\section*{Fall-off of silane decomposition in a hydrogen carrier}

\subsection*{Question}

Silane decomposes in the gas phase of a CVD reactor according to
\begin{equation}
\mathrm{SiH_4}\longrightarrow \mathrm{SiH_2}+\mathrm{H_2}.
\label{overall}
\end{equation}
Write A for silane, A$^*$ for silane with enough internal energy to decompose, and M for a molecule of the hydrogen carrier. The Lindemann--Hinshelwood mechanism consists of activation, deactivation and decay:
\begin{equation}
\mathrm{A+M}\stackrel{k_1}{\longrightarrow}\mathrm{A^*+M},\qquad
\mathrm{A^*+M}\stackrel{k_{-1}}{\longrightarrow}\mathrm{A+M},\qquad
\mathrm{A^*}\stackrel{k_2}{\longrightarrow}\mathrm{SiH_2+H_2}.
\label{mechanism}
\end{equation}

(a) Set up the rate equations. (b) Find the steady-state rate coefficient $k_{\mathrm{uni}}$. (c) Express it through its low- and high-pressure limits. (d) Find the carrier density at which it reaches half its high-pressure limit, and its local pressure exponent. (e) Bound the relative difference between $k_{\mathrm{uni}}$ and the long-time decay rate. (f) Evaluate the result at 900 K and a hydrogen pressure of 1 Torr, with the assumed model parameters $k_1=$ 3 × 10⁻¹⁸ cm$^3$\,s$^{-1}$, $k_{-1}=$ 10⁻¹⁰ cm$^3$\,s$^{-1}$ and $k_2=$ 3 × 10⁸ s$^{-1}$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Temperature and volume are constant, and the gas is ideal. Square brackets denote number densities.
\item Silane is so dilute that hydrogen is the sole collision partner and $[\mathrm{M}]$ stays constant during the reaction.
\item All energised molecules form one species A$^*$. The coefficients $k_1$, $k_{-1}$ and $k_2$ are positive and independent of $[\mathrm{M}]$.
\item The products do not recombine to A$^*$ or A. The coefficient sought therefore describes the forward reaction.
\item Gas-phase loss by the mechanism (\ref{mechanism}) is the sole loss of silane in the model; flow and surface reactions are left out.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Rate equations.}
Activation removes A and forms A$^*$, deactivation does the reverse, and decay removes A$^*$. By the law of mass action for these elementary steps,
\begin{equation}
\frac{d[\mathrm{A}]}{dt}=-k_1[\mathrm{M}][\mathrm{A}]+k_{-1}[\mathrm{M}][\mathrm{A^*}],
\label{rateA}
\end{equation}
\begin{equation}
\frac{d[\mathrm{A^*}]}{dt}=k_1[\mathrm{M}][\mathrm{A}]-\left(k_{-1}[\mathrm{M}]+k_2\right)[\mathrm{A^*}].
\label{rateAstar}
\end{equation}
Adding the two equations cancels the collisional terms, so that the total silane density falls at the rate of product formation:
\begin{equation}
-\frac{d}{dt}\left([\mathrm{A}]+[\mathrm{A^*}]\right)=k_2[\mathrm{A^*}].
\label{total}
\end{equation}

\paragraph{(b) Steady state.}
The steady-state step sets the left side of (\ref{rateAstar}) to zero. Part (e) derives a condition under which the resulting coefficient gives the long-time decay rate. Solving for the energised density gives
\begin{equation}
[\mathrm{A^*}]=\frac{k_1[\mathrm{M}]}{k_{-1}[\mathrm{M}]+k_2}\,[\mathrm{A}].
\label{steady}
\end{equation}
Define $k_{\mathrm{uni}}$ as the rate of product formation divided by $[\mathrm{A}]$. Inserting (\ref{steady}) in the right side of (\ref{total}) yields
\begin{equation}
k_{\mathrm{uni}}=\frac{k_1k_2[\mathrm{M}]}{k_{-1}[\mathrm{M}]+k_2}.
\label{kuni}
\end{equation}

The same result follows from the fate of one energised molecule. It is lost at the total rate $k_{-1}[\mathrm{M}]+k_2$, so it survives for a time $t$ with probability $\exp[-(k_{-1}[\mathrm{M}]+k_2)t]$. The probability that it ends by decay is
\begin{equation}
P=\int_0^\infty k_2\,e^{-(k_{-1}[\mathrm{M}]+k_2)t}\,dt=\frac{k_2}{k_{-1}[\mathrm{M}]+k_2}.
\label{prob}
\end{equation}
Hence $k_{\mathrm{uni}}=k_1[\mathrm{M}]\,P$: the activation rate per silane molecule times the probability of decay.

\paragraph{(c) The two limits.}
For $[\mathrm{M}]\to0$ the denominator of (\ref{kuni}) tends to $k_2$, and for $[\mathrm{M}]\to\infty$ its first term dominates. The limiting coefficients are therefore
\begin{equation}
k_0\equiv\lim_{[\mathrm{M}]\to0}\frac{k_{\mathrm{uni}}}{[\mathrm{M}]}=k_1,
\qquad
k_\infty\equiv\lim_{[\mathrm{M}]\to\infty}k_{\mathrm{uni}}=\frac{k_1k_2}{k_{-1}}.
\label{limits}
\end{equation}
Here $k_0$ is a second-order coefficient, in cm$^3$\,s$^{-1}$, and $k_\infty$ is a first-order coefficient, in s$^{-1}$. Their ratio is a density:
\begin{equation}
\frac{k_\infty}{k_0}=\frac{k_2}{k_{-1}}.
\label{ratio}
\end{equation}
Divide numerator and denominator of (\ref{kuni}) by $k_{-1}$ and use (\ref{limits}) and (\ref{ratio}):
\begin{equation}
k_{\mathrm{uni}}=\frac{k_\infty[\mathrm{M}]}{[\mathrm{M}]+k_\infty/k_0}.
\label{intermediate}
\end{equation}
Multiplication of numerator and denominator by $k_0$ gives the fall-off formula
\begin{equation}
k_{\mathrm{uni}}=\frac{k_\infty k_0[\mathrm{M}]}{k_\infty+k_0[\mathrm{M}]}.
\label{falloff}
\end{equation}
Taking the reciprocal separates the two limits:
\begin{equation}
\frac{1}{k_{\mathrm{uni}}}=\frac{1}{k_0[\mathrm{M}]}+\frac{1}{k_\infty}.
\label{reciprocal}
\end{equation}
Both terms on the right are positive, so $k_{\mathrm{uni}}$ is smaller than $k_0[\mathrm{M}]$ and smaller than $k_\infty$ at every finite positive density.

\paragraph{(d) Half-value and pressure exponent.}
Introduce the reduced density
\begin{equation}
x=\frac{k_0[\mathrm{M}]}{k_\infty}=\frac{k_{-1}[\mathrm{M}]}{k_2}.
\label{xdef}
\end{equation}
Division of (\ref{falloff}) by $k_\infty$ then gives
\begin{equation}
\frac{k_{\mathrm{uni}}}{k_\infty}=\frac{x}{1+x},
\qquad
\frac{d}{dx}\frac{x}{1+x}=\frac{1}{(1+x)^2}>0.
\label{reduced}
\end{equation}
The ratio rises strictly with $x$, so it takes the value $1/2$ at one point. Setting $x/(1+x)=1/2$ gives $2x=1+x$, hence $x=1$ and
\begin{equation}
[\mathrm{M}]_{1/2}=\frac{k_\infty}{k_0}=\frac{k_2}{k_{-1}}.
\label{half}
\end{equation}
At this density $k_{-1}[\mathrm{M}]=k_2$, and (\ref{prob}) gives $P=1/2$: deactivation and decay are equally probable. With the ideal-gas law $p=[\mathrm{M}]k_{\mathrm B}T$, the corresponding carrier pressure is
\begin{equation}
p_{1/2}=k_{\mathrm B}T\,\frac{k_\infty}{k_0}.
\label{phalf}
\end{equation}

The local pressure exponent at constant temperature follows from $\ln k_{\mathrm{uni}}=\ln k_\infty+\ln x-\ln(1+x)$. Since $x$ is proportional to $p$,
\begin{equation}
\frac{d\ln k_{\mathrm{uni}}}{d\ln p}=1-\frac{x}{1+x}=\frac{1}{1+x}.
\label{exponent}
\end{equation}
It falls from 1 for $x\to0$ to 0 for $x\to\infty$, and equals $1/2$ at the half-value point.

\paragraph{(e) Comparison with the long-time decay rate.}
Abbreviate $a=k_1[\mathrm{M}]$ and $b=k_{-1}[\mathrm{M}]+k_2$. Equations (\ref{rateA}) and (\ref{rateAstar}) are linear with constant coefficients. A solution in which both densities vary as $e^{-\lambda t}$ requires $(a-\lambda)(b-\lambda)=a\,k_{-1}[\mathrm{M}]$, that is,
\begin{equation}
f(\lambda)\equiv\lambda^2-(a+b)\lambda+a k_2=0.
\label{char}
\end{equation}
The discriminant is $(a-b)^2+4a\,k_{-1}[\mathrm{M}]>0$, and the sum and product of the roots are positive. There are thus two different positive roots, $\lambda_{\mathrm s}<\lambda_{\mathrm f}$. If no energised silane is present at $t=0$, the solution is
\begin{equation}
[\mathrm{A^*}]=\frac{a[\mathrm{A}]_{t=0}}{\lambda_{\mathrm f}-\lambda_{\mathrm s}}
\left(e^{-\lambda_{\mathrm s}t}-e^{-\lambda_{\mathrm f}t}\right),
\label{transient}
\end{equation}
because this combination vanishes at $t=0$ and has the initial slope $a[\mathrm{A}]_{t=0}$ demanded by (\ref{rateAstar}). Moreover $f(b)=-a\,k_{-1}[\mathrm{M}]<0$, so $b$ lies between the roots and the fast term decays with a time constant $1/\lambda_{\mathrm f}<1/b$. The decay that remains has the rate $\lambda_{\mathrm s}$, which is to be compared with $k_{\mathrm{uni}}=ak_2/b$.

Insertion of $k_{\mathrm{uni}}$ in (\ref{char}) gives
\begin{equation}
f(k_{\mathrm{uni}})=-\frac{a^2k_2\,k_{-1}[\mathrm{M}]}{b^2}<0,
\label{upper}
\end{equation}
so $k_{\mathrm{uni}}$ also lies between the roots and $\lambda_{\mathrm s}<k_{\mathrm{uni}}$. For the lower bound, the sum of the roots gives $\lambda_{\mathrm f}<a+b$, and their product then gives
\begin{equation}
\lambda_{\mathrm s}=\frac{ak_2}{\lambda_{\mathrm f}}>\frac{ak_2}{a+b}=\frac{k_{\mathrm{uni}}}{1+a/b}.
\label{lower}
\end{equation}
Since $b>k_{-1}[\mathrm{M}]$, the ratio $a/b$ is smaller than $k_1/k_{-1}$. The two bounds combine to
\begin{equation}
0<1-\frac{\lambda_{\mathrm s}}{k_{\mathrm{uni}}}<\frac{a}{b}<\frac{k_1}{k_{-1}}.
\label{bound}
\end{equation}
The condition $k_1\ll k_{-1}$ therefore suffices for (\ref{falloff}) to give the long-time decay rate at every carrier density.

\paragraph{(f) Numerical illustration.}
The ideal-gas law gives the hydrogen density at 900 K and 1 Torr:
\begin{equation}
[\mathrm{M}]=\frac{p}{k_{\mathrm B}T}.
\label{density}
\end{equation}
Its value is 1.07 × 10¹⁶ cm$^{-3}$. From (\ref{limits}), the assumed parameters give $k_0=$ 3 × 10⁻¹⁸ cm$^3$\,s$^{-1}$ and $k_\infty=$ 9 s$^{-1}$. The low-pressure expression $k_0[\mathrm{M}]$ equals 0.0322 s$^{-1}$, and the reduced density is $x=$ 0.00358.

Equation (\ref{falloff}) then yields
\begin{equation}
k_{\mathrm{uni}}=k_\infty\frac{x}{1+x},
\label{final}
\end{equation}
with the value 0.03207 s$^{-1}$. The forward decomposition lifetime $1/k_{\mathrm{uni}}$ is 31.2 s. Half of $k_\infty$ would be reached at $[\mathrm{M}]_{1/2}=$ 3.00 × 10¹⁸ cm$^{-3}$, which by (\ref{phalf}) is a hydrogen pressure of 280 Torr at the same temperature.

The plot below shows $k_{\mathrm{uni}}$ against the hydrogen pressure at 900 K, with the assumed coefficients held fixed, together with its limits $k_0[\mathrm{M}]$ and $k_\infty$. The two limiting lines cross at $p_{1/2}$, where $k_{\mathrm{uni}}$ lies a factor of 2 below both. At the reactor pressure of 1 Torr the full result is almost indistinguishable from the low-pressure line.

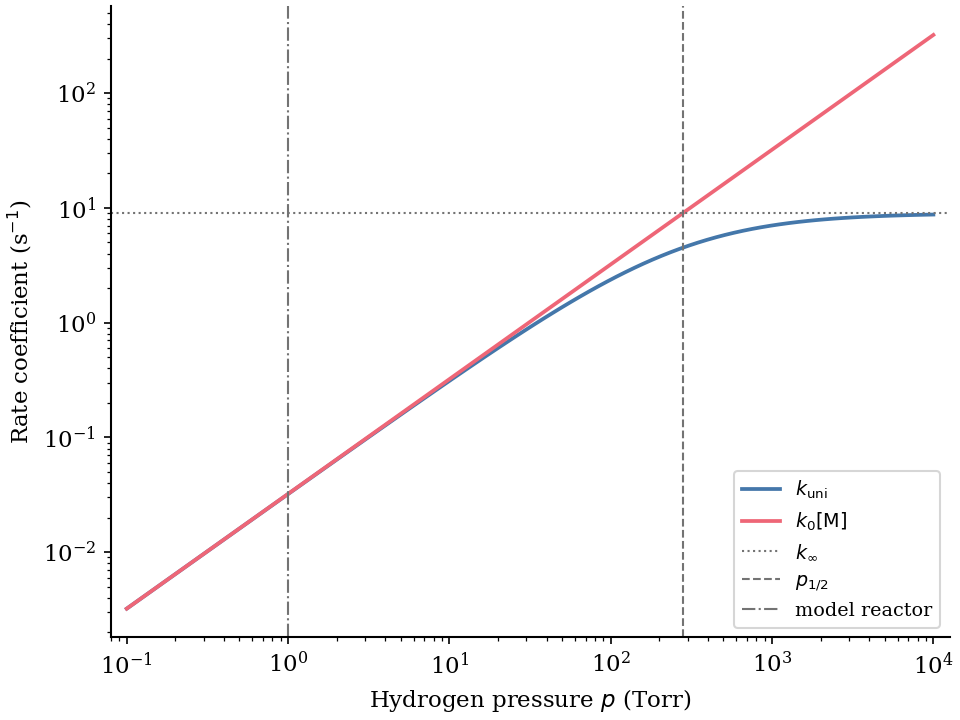

The model reactor thus works on the low-pressure side of the fall-off. Use of $k_\infty$ in place of $k_{\mathrm{uni}}$ would overstate the decomposition rate by the factor $1+1/x=$ 281. The pressure exponent (\ref{exponent}) is 0.996, so the rate coefficient is nearly proportional to the carrier pressure. By (\ref{bound}), $k_{\mathrm{uni}}$ exceeds the long-time decay rate $\lambda_{\mathrm s}$ by a fraction of $k_{\mathrm{uni}}$ smaller than $k_1/k_{-1}=$ 3.00 × 10⁻⁸. These values are results of the model with its assumed coefficients.